# Effective specularity of a Soffer surface in a thick metal film

## Statement

A metal film of thickness $d$ has the bulk resistivity $\rho_0=1/\sigma_0$, the bulk mean free path $\lambda$ and the Fermi wavelength $\lambda_F$. It is bounded by two Soffer surfaces, defined below, with the same root-mean-square height $h$. An electron that meets either surface at the angle $\theta$ to the normal is reflected specularly with the probability

$$p(u)=e^{-au^2},\qquad u=|\cos\theta|,\qquad a=\left(\frac{4\pi h}{\lambda_F}\right)^2. \tag{1}$$

**Thick-film law.** For $d\gg\lambda$ the in-plane resistivity $\rho$ of the film is

$$\frac{\rho}{\rho_0}=1+\frac{3\lambda}{8d}\,(1-p_{\rm eff})+O\!\left(\frac{\lambda^2}{d^2}\right), \tag{2}$$

with the effective specularity

$$p_{\rm eff}=4\int_0^1u(1-u^2)\,p(u)\,du=\frac{2\,[a-1+e^{-a}]}{a^2}. \tag{3}$$

Equation (2) is the law of a film whose surfaces have a specularity independent of angle, with $p_{\rm eff}$ in the place of that constant. The effective specularity is fixed by the ratio $h/\lambda_F$ and is independent of $d$ and $\lambda$.

**Remainder.** With the abbreviations

$$\kappa=\frac{d}{\lambda},\qquad \Delta=\frac{3\,(1-p_{\rm eff})}{8\kappa},$$

the conductivity $\sigma=1/\rho$ satisfies

$$\frac{\sigma}{\sigma_0}=1-\Delta+R,\qquad 0\le R\le\Delta\,e^{-\kappa}. \tag{4}$$

Equations (1), (3) and (4) hold under the premises P1 to P5 below. Equation (2) requires $\kappa\gg1$ in addition.

## Conventions and premises

The mean surfaces of the film are the planes $z=0$ and $z=d$, and the film is unbounded along $x$ and $y$. A uniform static electric field $F$ points along $x$. The electron has the charge $-q$, with $q>0$. The direction of its velocity is given by the polar angle $\theta$ from the $z$ axis and the azimuth $\varphi$ from the $x$ axis, so that $v_x=v\sin\theta\cos\varphi$ and $v_z=v\cos\theta$. Thus $u=1$ means normal incidence and $u=0$ grazing incidence.

The conductivity $\sigma$ is the current density, averaged over the thickness, divided by $F$. A specularity is a ratio of particle fluxes. The height $h$ belongs to a single surface and is measured from the mean plane of that surface.

**P1. Electrons.** The electrons form a free gas with two spin states and the energy $\varepsilon=\hbar^2k^2/2m$. Their density is $n=k_F^3/3\pi^2$, the Fermi wavelength is $\lambda_F=2\pi/k_F$, and the Fermi velocity is $v_F=\hbar k_F/m$. The gas is degenerate, $k_BT\ll\varepsilon_F$, and the derivative of the Fermi function $f_0$ is taken as $f_0'(\varepsilon)=-\delta(\varepsilon-\varepsilon_F)$.

**P2. Transport.** The inequalities $\lambda_F\ll\lambda$ and $\lambda_F\ll d$ hold, and the occupation $f(z,\mathbf k)$ obeys the semiclassical Boltzmann equation, taken to first order in $F$. Scattering inside the film relaxes $f$ to $f_0$ with one time $\tau$, independent of direction, position and film thickness. The mean free path is $\lambda=v_F\tau$.

**P3. Heights.** Each surface is displaced from its mean plane by a random height $\zeta$, which has a Gaussian distribution with zero mean and variance $h^2>0$. The value of $h$ is the same for both surfaces, and successive reflections are statistically independent. The inequality $h\ll d$ holds, and the boundary conditions on $f$ are imposed on the mean planes.

**P4. Specular part.** Each element of a surface reflects the electron wave as a flat impenetrable wall at the local height would (the Kirchhoff phase rule). The specular wave is the reflected wave averaged over the heights.

**P5. Diffuse part.** Reflection is elastic and conserves particles. The flux that is missing from the specular wave returns to the film with no memory of its incoming direction, in an angular distribution that leaves equilibrium unchanged.

Premises P3 to P5 define a Soffer surface.

## Derivation

### Step 1. The specular probability

Consider the lower surface, with the metal on the side $z>\zeta$. An electron at the Fermi energy arrives with the wave vector $\mathbf k_\parallel$ along the surface and the normal component $-k_z$, where $k_z=k_Fu$. The sum of the incident and reflected waves is

$$\Psi=e^{i\mathbf k_\parallel\cdot\mathbf r}\left(e^{-ik_zz}+r\,e^{ik_zz}\right).$$

By P4 this sum vanishes at $z=\zeta$, which gives the reflection amplitude $r=-e^{-2ik_z\zeta}$. Its average over the Gaussian distribution of P3 is

$$\langle r\rangle=-\frac{1}{\sqrt{2\pi}\,h}\int_{-\infty}^{\infty}\exp\!\left(-\frac{\zeta^2}{2h^2}-2ik_z\zeta\right)d\zeta .$$

Completing the square turns the exponent into

$$-\frac{(\zeta+2ik_zh^2)^2}{2h^2}-2k_z^2h^2 .$$

The integrand is an entire function that decays at both ends of every horizontal line in the complex plane. By Cauchy's theorem the path may therefore be shifted until $\zeta+2ik_zh^2$ is real. The remaining Gaussian integral cancels the prefactor, and $\langle r\rangle=-e^{-2k_z^2h^2}$.

The incident and specular waves have normal velocities of equal magnitude, so the ratio of their fluxes is the squared modulus of the mean amplitude:

$$p=|\langle r\rangle|^2=e^{-4k_z^2h^2}=e^{-(2k_Fh)^2u^2}.$$

Since $2k_F=4\pi/\lambda_F$, this is Eq. (1). At the upper surface the sign of $\zeta$ in the phase is reversed. The distribution of heights is even, so the same function $p(u)$ results.

### Step 2. The linearised transport equation

In the steady state the occupation depends on position through $z$, and the Boltzmann equation of P2 reads

$$v_z\frac{\partial f}{\partial z}-\frac{qF}{\hbar}\frac{\partial f}{\partial k_x}=-\frac{f-f_0}{\tau}.$$

Write $f=f_0+g$, where $g$ is of first order in $F$. The field term already contains one factor $F$, so $f$ may be replaced there by $f_0$. With $\partial f_0/\partial k_x=\hbar v_xf_0'$ the equation becomes

$$v_z\frac{\partial g}{\partial z}+\frac{g}{\tau}=qFv_xf_0'. \tag{5}$$

The equilibrium occupation carries no current. With two spin states the current density is therefore

$$j(z)=-q\int\frac{d^3k}{4\pi^3}\,v_x\,g . \tag{6}$$

In an unbounded metal $g$ is independent of $z$, and Eq. (5) gives the bulk solution

$$g_b=qF\tau v_xf_0' .$$

Insert it in Eq. (6) and use $d^3k=k^2\,d\varepsilon\,d\Omega/\hbar v$, where $d\Omega$ is the element of solid angle. The delta function of P1 puts $k$ and $v$ on the Fermi surface. The angular integral is $\int\sin^2\theta\cos^2\varphi\,d\Omega=4\pi/3$, so

$$\sigma_0=\frac{q^2k_F^2\lambda}{4\pi^3\hbar}\cdot\frac{4\pi}{3}=\frac{q^2k_F^2\lambda}{3\pi^2\hbar}=\frac{nq^2\tau}{m}. \tag{7}$$

### Step 3. The boundary condition

Specular reflection reverses $v_z$ and preserves $u$, $\varphi$ and the energy. It contributes $p(u)f_{\rm in}(u,\varphi)$ to the outgoing occupation $f_{\rm out}(u,\varphi)$.

By P5 the diffuse contribution is a fixed function of the outgoing direction, multiplied by a number proportional to the diffusely scattered flux. In equilibrium the incoming and outgoing occupations both equal $f_0$, of which the specular part supplies $pf_0$. The fixed function is therefore proportional to $1-p(u)$, and at each energy

$$f_{\rm out}(u,\varphi)=p(u)\,f_{\rm in}(u,\varphi)+[1-p(u)]\,f_D , \tag{8}$$

where $f_D$ is independent of direction. The flux through the surface in a given direction is proportional to $uf$. Equating the total outgoing and incoming fluxes gives

$$f_D=\frac{\int u\,(1-p)\,f_{\rm in}\,d\Omega}{\int u\,(1-p)\,d\Omega},$$

with both integrals taken over a hemisphere. The function $f_0$ satisfies Eq. (8) by itself, and the condition is linear, so $g$ satisfies it too.

Now expand $g$ in Fourier harmonics of the azimuth $\varphi$. Neither the left side of Eq. (5) nor the specular term of Eq. (8) mixes different harmonics. The diffuse term is independent of $\varphi$, so it belongs to the zeroth harmonic. The source in Eq. (5) and the weight $v_x$ in Eq. (6) are both proportional to $\cos\varphi$.

The $\cos\varphi$ harmonic thus determines the current and obeys a closed problem in which the diffuse term is absent:

$$g_{\rm out}(u,\varphi)=p(u)\,g_{\rm in}(u,\varphi). \tag{9}$$

The other harmonics have no source and are set to zero. The resulting $g$ has zero azimuthal average and produces no charge density, in agreement with the uniform field that was supposed.

### Step 4. The distribution across the film

Write $g=g_b\,\psi_+(z,u)$ for electrons with $v_z>0$ and $g=g_b\,\psi_-(z,u)$ for those with $v_z<0$. The functions $\psi_\pm$ measure the local deviation from equilibrium in units of its bulk value. On the Fermi surface $\tau v_z=\pm\lambda u$, and Eq. (5) becomes

$$\pm\lambda u\,\frac{\partial\psi_\pm}{\partial z}+\psi_\pm=1 .$$

Each solution is the constant 1 plus an exponential that decays in the direction of motion:

$$\psi_+=1-A\,e^{-z/\lambda u},\qquad \psi_-=1-B\,e^{-(d-z)/\lambda u}. \tag{10}$$

The coefficients $A$ and $B$ depend on $u$. Define

$$\eta(u)=e^{-\kappa/u},$$

which is the probability that an electron covers the path $d/u$ from one surface to the other without scattering in the interior.

The bulk solution $g_b$ is unchanged when $v_z$ is reversed, so it cancels from Eq. (9). The conditions at the two surfaces are then $\psi_+(0)=p\,\psi_-(0)$ and $\psi_-(d)=p\,\psi_+(d)$. With Eq. (10) they read

$$A-p\eta B=1-p,\qquad B-p\eta A=1-p .$$

The determinant of this system is $1-p^2\eta^2$, which is positive because $p\le1$ and $\eta<1$. The solution is therefore unique:

$$A=B=\frac{1-p}{1-p\eta}. \tag{11}$$

The equality of $A$ and $B$ follows from the equality of the two surfaces in P3.

### Step 5. The conductivity of the film

Insert $g=g_b\psi_\pm$ in Eq. (6) and divide by the bulk current density $\sigma_0F$ of Eq. (7). The energy integrals cancel, and the angular integral is normalised by $4\pi/3$. The azimuth contributes $\int_0^{2\pi}\cos^2\varphi\,d\varphi=\pi$. In each hemisphere $\sin^2\theta=1-u^2$, and the polar integral runs over $0\le u\le1$. Hence

$$\frac{j(z)}{\sigma_0F}=\frac34\int_0^1(1-u^2)\,[\psi_+(z,u)+\psi_-(z,u)]\,du .$$

The two functions in Eq. (10) are mirror images about the middle of the film and have the same average over the thickness:

$$\frac1d\int_0^d\psi_\pm\,dz=1-A\,\frac{u}{\kappa}\,(1-\eta).$$

The constant term gives $\frac32\int_0^1(1-u^2)\,du=1$, which is the bulk conductivity. With Eq. (11) for $A$, the complete average is

$$\frac{\sigma}{\sigma_0}=1-\frac{3}{2\kappa}\int_0^1u(1-u^2)\,\frac{(1-p)(1-\eta)}{1-p\eta}\,du . \tag{12}$$

This is the Fuchs integral with a specularity that depends on angle. Steps 4 and 5 use no property of $p(u)$ beyond $0\le p\le1$, so Eq. (12) covers a constant specularity as well.

### Step 6. The thick-film term and its remainder

Since $1-\eta=(1-p\eta)-\eta(1-p)$, the fraction in Eq. (12) splits into two parts:

$$\frac{(1-p)(1-\eta)}{1-p\eta}=(1-p)-\frac{(1-p)^2\,\eta}{1-p\eta}. \tag{13}$$

The first part is independent of the thickness. The second contains the factor $\eta$ and so describes electrons that cross the whole film without scattering in the interior.

Introduce the weight

$$w(u)=4u(1-u^2),\qquad \int_0^1w\,du=4\left(\frac12-\frac14\right)=1 .$$

It is non-negative and normalised, and is therefore a probability density on $0\le u\le1$. The first part of Eq. (13) lowers $\sigma/\sigma_0$ by

$$\frac{3}{8\kappa}\int_0^1w\,(1-p)\,du=\frac{3}{8\kappa}\left(1-\int_0^1w\,p\,du\right).$$

For a constant specularity $p_c$ this equals $3(1-p_c)/8\kappa$. A surface with an angle-dependent specularity gives the same term as the constant $p_{\rm eff}=\int_0^1wp\,du$. This proves the first equality in Eq. (3) and identifies the term as $\Delta$.

The second part of Eq. (13) raises $\sigma/\sigma_0$ by

$$R=\frac{3}{8\kappa}\int_0^1w\,\frac{(1-p)^2\,\eta}{1-p\eta}\,du . \tag{14}$$

The integrand is non-negative, so $R\ge0$. For an upper bound, $\eta<1$ implies $1-p\eta\ge1-p$, and $u\le1$ implies $\eta\le e^{-\kappa}$. Together these give

$$\frac{(1-p)^2\,\eta}{1-p\eta}\le(1-p)\,e^{-\kappa}.$$

Multiplication by $3w/8\kappa$ and integration over $u$ yield $R\le\Delta e^{-\kappa}$. This proves Eq. (4), with a bound on $R/\Delta$ that is independent of the roughness.

### Step 7. The average of the Soffer specularity

Insert Eq. (1) in the definition of $p_{\rm eff}$ and substitute $t=u^2$, so that $dt=2u\,du$:

$$p_{\rm eff}=4\int_0^1u(1-u^2)\,e^{-au^2}du=2\int_0^1(1-t)\,e^{-at}\,dt . \tag{15}$$

Integration by parts gives the antiderivative

$$\int(1-t)\,e^{-at}\,dt=-\frac{(1-t)\,e^{-at}}{a}+\frac{e^{-at}}{a^2}. \tag{16}$$

Its value is $e^{-a}/a^2$ at $t=1$ and $-1/a+1/a^2$ at $t=0$. Twice the difference is

$$p_{\rm eff}=2\left(\frac1a-\frac1{a^2}+\frac{e^{-a}}{a^2}\right)=\frac{2\,[a-1+e^{-a}]}{a^2},$$

which is the second equality in Eq. (3).

### Step 8. From conductivity to resistivity

Put $D=\Delta-R$, so that $\sigma/\sigma_0=1-D$. Equation (4) gives $0\le D\le\Delta$. Since $p_{\rm eff}\ge0$, the inequality $\Delta\le3/8\kappa$ holds, and $\Delta<1$ for $\kappa>3/8$. The reciprocal of $1-D$ is then

$$\frac{\rho}{\rho_0}=1+D+\frac{D^2}{1-D}=1+\Delta-R+\frac{D^2}{1-D}. \tag{17}$$

The last term is non-negative and increases with $D$. With the bounds on $R$ this gives

$$-\Delta\,e^{-\kappa}\le\frac{\rho}{\rho_0}-1-\Delta\le\frac{\Delta^2}{1-\Delta}. \tag{18}$$

Because $e^{-\kappa}<1/\kappa$ and $\Delta\le3/8\kappa$, both bounds are $O(\kappa^{-2})$ for large $\kappa$, uniformly in $a$. This proves Eq. (2).

## Consequences

### Weight of the directions

The weight $w=4u(1-u^2)$ is the product of two factors from Step 5. The factor $1-u^2$ is the share of a direction in the bulk current. The factor $u$ comes from the depth $\lambda u$ over which the surface disturbs the electrons of that direction, as Eq. (10) shows. The weight thus vanishes at both normal and grazing incidence. Its derivative $4(1-3u^2)$ vanishes at $u=1/\sqrt3$, where the weight is largest.

Its second and fourth moments are

$$\int_0^1w\,u^2\,du=\frac13,\qquad \int_0^1w\,u^4\,du=\frac16 .$$

The exponential is convex, so Jensen's inequality gives $p_{\rm eff}\ge e^{-a/3}$. The effective specularity therefore exceeds the specularity at normal incidence, $p(1)=e^{-a}$, for every $a>0$.

### Dependence on roughness

Differentiation of Eq. (15) under the integral sign gives

$$\frac{dp_{\rm eff}}{da}=-2\int_0^1t(1-t)\,e^{-at}\,dt<0 .$$

By Eq. (15), $p_{\rm eff}$ tends to 1 as $a\to0$, and by Eq. (3) it tends to 0 as $a\to\infty$. Each value of $p_{\rm eff}$ between 0 and 1 therefore corresponds to one ratio $h/\lambda_F=\sqrt a/4\pi$. The value $p_{\rm eff}=1/2$ is reached at $a=$ 2.56, that is, at $h/\lambda_F=$ 0.127.

### Smooth surfaces

For $y\ge0$ the exponential obeys $1-y\le e^{-y}\le1-y+y^2/2$. Setting $y=au^2$ and averaging with the two moments of $w$ gives

$$1-\frac a3\le p_{\rm eff}\le1-\frac a3+\frac{a^2}{12}.$$

For $a\ll1$ the diffuse fraction $1-p_{\rm eff}$ is thus $a/3$ to leading order, and

$$\Delta\simeq\frac{a\lambda}{8d}=2\pi^2\,\frac{h^2}{\lambda_F^2}\,\frac{\lambda}{d}.$$

In this limit the surface term grows as the square of the roughness.

### Rough surfaces

For $a\gg1$ the leading term of Eq. (3) is

$$p_{\rm eff}\simeq\frac2a=\frac{\lambda_F^2}{8\pi^2h^2}.$$

The effective specularity falls as the inverse square of $h$, whereas $p(u)$ at any fixed $u>0$ falls as a Gaussian in $h$. The directions near grazing, $u<a^{-1/2}$, have $p(u)>1/e$. For $a\ge1$ their share $S$ of the integral (15) follows from Eq. (16), taken between $t=0$ and $t=1/a$:

$$S=\frac{a\,(1-e^{-1})-1+2e^{-1}}{a-1+e^{-a}}. \tag{19}$$

As $a\to\infty$ this range of directions shrinks to zero width, while its share tends to $1-e^{-1}$.

The plot below shows $p_{\rm eff}$ of Eq. (3) against $h/\lambda_F$, its only parameter, together with the lower bound $e^{-a/3}$, the rough-surface limit $2/a$ (cut off at 1) and the specularity at normal incidence $p(1)$. The effective specularity follows $e^{-a/3}$ for smooth surfaces, passes through $1/2$ at $h/\lambda_F=$ 0.127 and then approaches $2/a$ from below. It remains appreciable at roughnesses where $p(1)$ has practically vanished, because the directions near grazing are still reflected specularly.

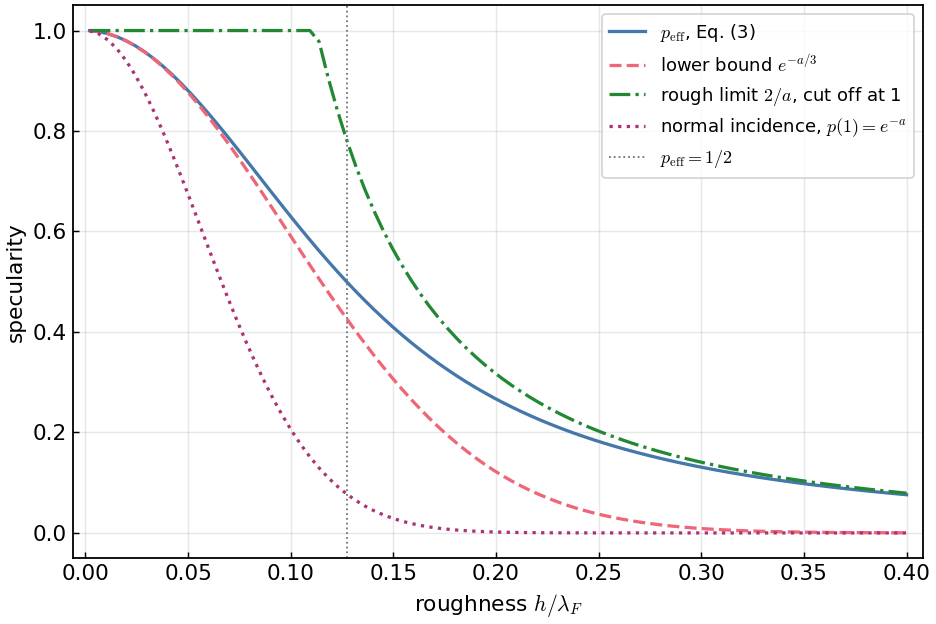

### Sheet conductance

Multiplying Eq. (4) by $\sigma_0d$ gives the conductance of a square of film:

$$\sigma d=\sigma_0\,(d-2d_0+Rd),\qquad d_0=\frac{3}{16}\,\lambda\,(1-p_{\rm eff}). \tag{20}$$

The last term obeys $0\le Rd\le2d_0e^{-\kappa}$. A thick film therefore conducts like bulk metal from which a layer of thickness $d_0$ has been removed at each surface.

### Comparison with a constant specularity

A film with the constant specularity $p_c=p_{\rm eff}$ has the same $\Delta$ as the Soffer film of equal $\kappa$. Step 6 applies to both films, so both remainders lie between 0 and $\Delta e^{-\kappa}$. Their values of $\sigma/\sigma_0$ consequently differ by at most $\Delta e^{-\kappa}$.

## Numerical illustration

Take a film of thickness $d=$ 100 nm at $T=$ 300 K, with $h=$ 0.1 nm on both surfaces. A free-electron metal stands in for aluminium. It has an assumed electron density $n=$ 1.8 × 10²³ cm⁻³, an assumed mean free path $\lambda=$ 20 nm at this temperature, and an assumed mass $m$ equal to the free-electron mass. All results below are those of this model metal.

**Scales.** Premise P1 gives $k_F=$ 17.5 nm⁻¹, $\lambda_F=$ 0.360 nm and $\varepsilon_F=$ 11.6 eV. The ratios that P1 to P3 require to be small are $k_BT/\varepsilon_F=$ 0.0022, $\lambda_F/\lambda=$ 0.018, $\lambda_F/d=$ 0.0036 and $h/d=$ 0.0010. The reduced thickness is $\kappa=$ 5.0, and Eq. (7) gives the bulk resistivity $\rho_0=$ 1.99 × 10⁻⁸ Ω m.

**Specularity.** Equations (1) and (3) give $a=$ 12.2 and $p_{\rm eff}=$ 0.150. The specularity at normal incidence is far smaller, $p(1)=$ 5.0 × 10⁻⁶. The directions with $u$ below $a^{-1/2}=$ 0.286 supply the share $S=$ 0.665 of the effective specularity, by Eq. (19).

**Surface term.** The thick-film term is $\Delta=$ 0.06372, which by Eq. (20) corresponds to a lost layer of $d_0=$ 3.19 nm at each surface. Fully diffuse surfaces, $p=0$, would give $3/8\kappa=$ 0.0750. Numerical integration of Eq. (14) gives the remainder $R=$ 5.1 × 10⁻⁵, below its bound $\Delta e^{-\kappa}=$ 4.3 × 10⁻⁴.

The table lists the relative rise in resistivity for four ways of evaluating the same film.

| Evaluation | $\rho/\rho_0-1$ in percent |
|---|---|
| Linear law, Eq. (2) | 6.372 |
| Reciprocal of Eq. (4) with $R$ omitted | 6.805 |
| Integral (12) with the constant $p=p_{\rm eff}$ | 6.801 |
| Integral (12) with the Soffer $p(u)$ | 6.799 |

The full Soffer value of $\rho/\rho_0$ exceeds the linear law by 0.00428, within the upper bound 0.00434 of Eq. (18). In Eq. (17) this difference consists of the term $D^2/(1-D)=$ 0.00433, which arises from taking the reciprocal, less the remainder $R$, which is more than ten times smaller. The resistivity of the model film is 2.120 × 10⁻⁸ Ω m by the thick-film law and 2.129 × 10⁻⁸ Ω m by the full integral.